# Flux correlation function of a parabolic barrier

**Statement.** A particle of mass $m$ moves along $s$ in the potential
$$V(s)=V_0-\tfrac12 m\omega^2s^2 ,\qquad \omega>0 ,$$
with the dividing surface at $s=0$. Let $\beta=1/k_BT$ and $u=\beta\hbar\omega$. For $0<u<2\pi$ and all real $t$,
$$C_{ff}(t)=\frac{k_BT}{h}\,e^{-\beta V_0}\,\frac{u/2}{\sin(u/2)}\;\frac{\omega\,\sin^2(u/2)\,\cosh\omega t}{\left[\sinh^2\omega t+\sin^2(u/2)\right]^{3/2}},$$
$$kQ=\int_0^\infty C_{ff}(t)\,dt=\frac{k_BT}{h}\,e^{-\beta V_0}\,\frac{u/2}{\sin(u/2)} .$$

**Conventions.** The Hamiltonian is $H=p^2/2m+V(s)$, and
$$C_{ff}(t)=\mathrm{Tr}\!\left[F\,e^{iHt_c^*/\hbar}\,F\,e^{-iHt_c/\hbar}\right],\quad t_c=t-\tfrac{i\hbar\beta}{2},\quad F=\frac{1}{2m}\left[p\,\delta(s)+\delta(s)\,p\right].$$
By the Miller–Schwartz–Tromp formula, the time integral of $C_{ff}$ from 0 to $\infty$ is the rate constant $k$ times the reactant partition function $Q$. In one dimension $Q$ is taken per unit length, so $kQ$ is a rate in s$^{-1}$. For the parabola, which has no asymptotic reactant region, $kQ$ denotes the integral itself.

## Problem 1. The trace as a derivative of the kernel

Let $K(x,y)=\langle x|e^{-iHt_c/\hbar}|y\rangle$. Show that for a kernel with $K(-x,-y)=K(x,y)$
$$C_{ff}(t)=\frac{\hbar^2}{2m^2}\,\mathrm{Re}\!\left[K^*\,\frac{\partial^2K}{\partial x\,\partial y}\right]_{x=y=0}.$$

**Solution.** With $p=(\hbar/i)\,\partial_s$ and one integration by parts, the flux operator between two functions gives
$$\int f\,F g\,ds=\frac{\hbar}{2mi}\left[f\,g'-f'\,g\right]_{s=0}.$$
The trace contains $F$ twice. Let the first $F$ join the coordinates $x$ and $x'$, and the second join $y$ and $y'$. The kernel of $e^{iHt_c^*/\hbar}$ between $x'$ and $y$ is $K^*(y,x')$, because this operator is the adjoint of $e^{-iHt_c/\hbar}$. Hence
$$C_{ff}=-\frac{\hbar^2}{4m^2}\,(\partial_{x'}-\partial_x)(\partial_{y'}-\partial_y)\,K^*(y,x')\,K(y',x)\Big|_{0}.$$
Two of the four terms are products of first derivatives. Differentiating $K(-x,-y)=K(x,y)$ once and setting $x=y=0$ shows that each first derivative equals its own negative, so these terms vanish. The other two terms carry a minus sign each. They are $K\,\partial_x\partial_yK^*$ and its complex conjugate, and their sum is twice the real part. This gives the stated formula.

## Problem 2. The kernel of the parabolic barrier

Show that
$$K(x,y;t)=\sqrt{\frac{m\omega}{2\pi i\hbar\sinh\omega t}}\;\exp\!\left\{\frac{im\omega\left[(x^2+y^2)\cosh\omega t-2xy\right]}{2\hbar\sinh\omega t}-\frac{iV_0t}{\hbar}\right\}$$
is the propagator for $t>0$, and continue it to $t_c$ for $0<u<2\pi$.

**Solution.** Write $K=N(t)\,e^{iS/\hbar}$, where $S$ is real and contains both terms of the exponent. The Schrödinger equation in $x$ holds if
$$\frac{\partial S}{\partial t}+\frac{1}{2m}\left(\frac{\partial S}{\partial x}\right)^2+V(x)=0,\qquad \frac{\dot N}{N}=-\frac{1}{2m}\frac{\partial^2S}{\partial x^2}.$$
The derivatives are
$$\frac{\partial S}{\partial x}=\frac{m\omega(x\cosh\omega t-y)}{\sinh\omega t},\qquad \frac{\partial S}{\partial t}=\frac{m\omega^2\left[2xy\cosh\omega t-x^2-y^2\right]}{2\sinh^2\omega t}-V_0 .$$
In the first condition the terms in $xy$ and $y^2$ cancel. The terms in $x^2$ leave $\tfrac12m\omega^2x^2$, so the first two terms sum to $\tfrac12m\omega^2x^2-V_0=-V(x)$. In the second condition both sides equal $-\tfrac12\omega\coth\omega t$.

As $t\to0^+$ the ratio of $K$ to the free-particle kernel
$$\sqrt{\frac{m}{2\pi i\hbar t}}\;e^{im(x-y)^2/2\hbar t}$$
tends to 1 for fixed $x$ and $y$. The free kernel tends to $\delta(x-y)$, which fixes the prefactor.

For complex time put $\theta=u/2$, so that $\omega t_c=\omega t-i\theta$. Then
$$i\sinh(\omega t-i\theta)=\cosh\omega t\,\sin\theta+i\sinh\omega t\,\cos\theta .$$
For $0<\theta<\pi$ the real part is positive. The denominator has no zero, and the principal square root is analytic throughout the strip. Since $H$ is unbounded below, this continuation defines the kernel of $e^{-iHt_c/\hbar}$. The kernel at time $-t_c^*$, which belongs to $e^{iHt_c^*/\hbar}$, is its complex conjugate, as Problem 1 requires.

## Problem 3. The correlation function

Derive $C_{ff}(t)$, and show that it is positive and decreases for $t>0$.

**Solution.** The kernel of Problem 2 is unchanged when $x$ and $y$ both change sign, so Problem 1 applies. Let $K_0=K(0,0;t_c)$. The mixed derivative at the origin comes from the term $-2xy$:
$$\frac{\partial^2K}{\partial x\,\partial y}\bigg|_0=-\frac{im\omega}{\hbar\sinh\omega t_c}\,K_0 .$$
Since $\mathrm{Re}(-iz)=\mathrm{Im}\,z$,
$$C_{ff}=\frac{\hbar\omega}{2m}\,|K_0|^2\;\mathrm{Im}\,\frac{1}{\sinh\omega t_c}.$$
From $\sinh\omega t_c=\sinh\omega t\cos\theta-i\cosh\omega t\sin\theta$ follow
$$|\sinh\omega t_c|^2=\sinh^2\omega t+\sin^2\theta\equiv D,\qquad \mathrm{Im}\,\frac1{\sinh\omega t_c}=\frac{\cosh\omega t\,\sin\theta}{D}.$$
The factor $e^{-iV_0t_c/\hbar}$ has modulus $e^{-\beta V_0/2}$, so
$$|K_0|^2=\frac{m\omega}{2\pi\hbar\sqrt D}\,e^{-\beta V_0}.$$
The mass cancels in the product:
$$C_{ff}(t)=\frac{\omega^2}{4\pi}\,e^{-\beta V_0}\,\frac{\sin\theta\,\cosh\omega t}{D^{3/2}} .$$
With $\omega/4\pi=(k_BT/h)(u/2)$ this is the stated form.

Every factor is positive for $0<\theta<\pi$. With $y=\sinh^2\omega t$,
$$\frac{d\ln C_{ff}}{dy}=\frac{1}{2(1+y)}-\frac{3}{2(y+\sin^2\theta)}<0,$$
because $y+\sin^2\theta\le1+y$. As $y$ grows with $t$ for $t>0$, $C_{ff}$ decreases.

## Problem 4. The time integral

Show that
$$\int_0^tC_{ff}(t')\,dt'=kQ\,\frac{\sinh\omega t}{\sqrt{\sinh^2\omega t+\sin^2(u/2)}},\qquad kQ=\frac{k_BT}{h}\,e^{-\beta V_0}\,\frac{u/2}{\sin(u/2)},$$
and that half of $kQ$ is reached at
$$t_{1/2}=\frac1\omega\,\mathrm{arsinh}\frac{\sin(u/2)}{\sqrt3}.$$

**Solution.** Put $x=\sinh\omega t'$, so that $dx=\omega\cosh\omega t'\,dt'$, and let $a=\sin(u/2)$. The time-dependent factor integrates to
$$\int_0^X\frac{a^2\,dx}{(x^2+a^2)^{3/2}}=\frac{X}{\sqrt{X^2+a^2}},\qquad X=\sinh\omega t .$$
This tends to 1 as $t\to\infty$ and leaves the prefactor $kQ$. Setting the fraction to $1/2$ gives $4X^2=X^2+a^2$, hence $X=a/\sqrt3$.

As $u\to0$ at fixed $\beta V_0$, the ratio $(u/2)/\sin(u/2)$ tends to 1, and $kQ$ becomes the classical value $(k_BT/h)\,e^{-\beta V_0}$. The tunnelling factor is therefore
$$\kappa=\frac{u/2}{\sin(u/2)} ,$$
and $\kappa>1$ for $0<u<2\pi$, since $0<\sin\theta<\theta$ when $0<\theta<\pi$.

## Problem 5. The same rate from the transmission probability

The transmission probability of the parabolic barrier is $P(E)=\left[1+e^{-2\pi(E-V_0)/\hbar\omega}\right]^{-1}$. Show that its thermal average gives the same $kQ$ and the same condition on $u$.

**Solution.** The rate is
$$kQ=\frac1h\int_{-\infty}^{\infty}P(E)\,e^{-\beta E}\,dE ,$$
where the range has no lower bound because the potential has none. Put $z=e^{-2\pi(E-V_0)/\hbar\omega}$ and $a=u/2\pi$:
$$kQ=\frac{\omega}{4\pi^2}\,e^{-\beta V_0}\int_0^\infty\frac{z^{a-1}}{1+z}\,dz=\frac{\omega}{4\pi^2}\,e^{-\beta V_0}\,\frac{\pi}{\sin\pi a}.$$
Since $\pi a=u/2$ and $\omega/4\pi=(k_BT/h)(u/2)$, this equals the result of Problem 4. The integral converges for $0<a<1$, which is $0<u<2\pi$. At $a=1$ the integrand is $1/(1+z)$. Its integral from 0 to $Z$ is $\ln(1+Z)$, which diverges as $Z\to\infty$, that is, towards low energy.

## Problem 6. Hydrogen abstraction from methane

A process gas contains H and CH$_4$ at 500 K. Model the step H + CH$_4$ → H$_2$ + CH$_3$ by a parabolic barrier along $s$, separable from all other internal modes. The assumed imaginary wavenumber is 1400$i$ cm$^{-1}$, and the assumed barrier height is $V_0$ = 0.6 eV, without the zero-point energy of the other modes. Find $\kappa$, $t_{1/2}$ and the rate factor of the coordinate $s$.

**Solution.** Let $H_\perp$ be the Hamiltonian of the other modes. It commutes with the part for $s$, and $F$ acts on $s$ alone. The trace therefore factorises, and since $i(t_c^*-t_c)/\hbar=-\beta$ the second factor is
$$\mathrm{Tr}\,e^{-\beta H_\perp}=Q^\ddagger .$$
The full product is thus
$$kQ=Q^\ddagger\,\frac{k_BT}{h}\,\kappa\,e^{-\beta V_0},$$
with $Q$ now the reactant partition function per unit volume for the relative motion. The factor $Q^\ddagger$ changes neither $\kappa$ nor $t_{1/2}$.

A wavenumber $\tilde\nu$ gives $\omega=2\pi c\tilde\nu$ and $u=hc\tilde\nu/k_BT$. The condition $u<2\pi$ becomes $T>T_c$ with $T_c=\hbar\omega/2\pi k_B$. The model yields:

| Quantity | Value |
|---|---|
| $\omega$ | 2.64 × 10¹⁴ s$^{-1}$ |
| $u$ | 4.03 |
| $T_c$ | 321 K |
| $\sin(u/2)$ | 0.903 |
| $\kappa$ | 2.23 |
| $t_{1/2}$ | 1.90 fs |
| $kQ/Q^\ddagger$ | 2.08 × 10⁷ s$^{-1}$ |

The temperature lies above $T_c$, so the formula applies. In this model tunnelling multiplies the classical rate by 2.23, and half of the time integral of $C_{ff}$ has accumulated after 1.90 fs.

At 400 K the correlation function, divided by the classical rate factor $(k_BT/h)\,e^{-\beta V_0}$, starts much higher and drops more steeply than at 500 K or 800 K. The three curves are plotted against time for the same barrier, with the wavenumber fixed at 1400$i$ cm$^{-1}$. The area under each curve, continued to $t\to\infty$, is the tunnelling factor $\kappa$ at that temperature.

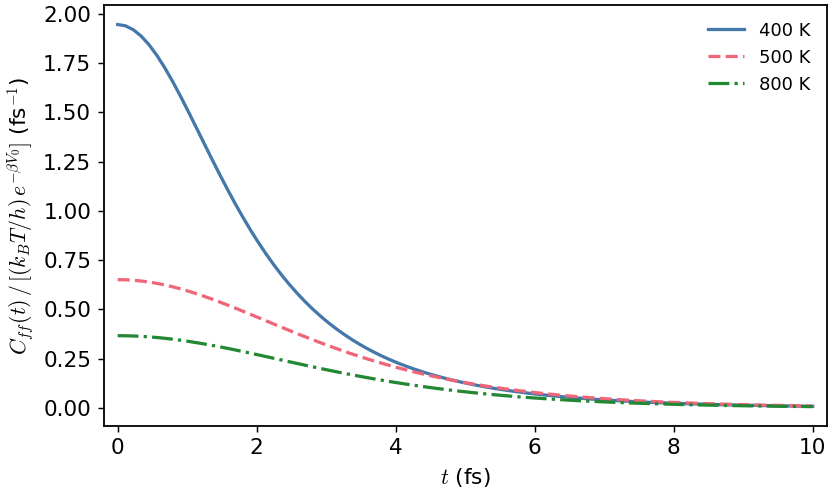

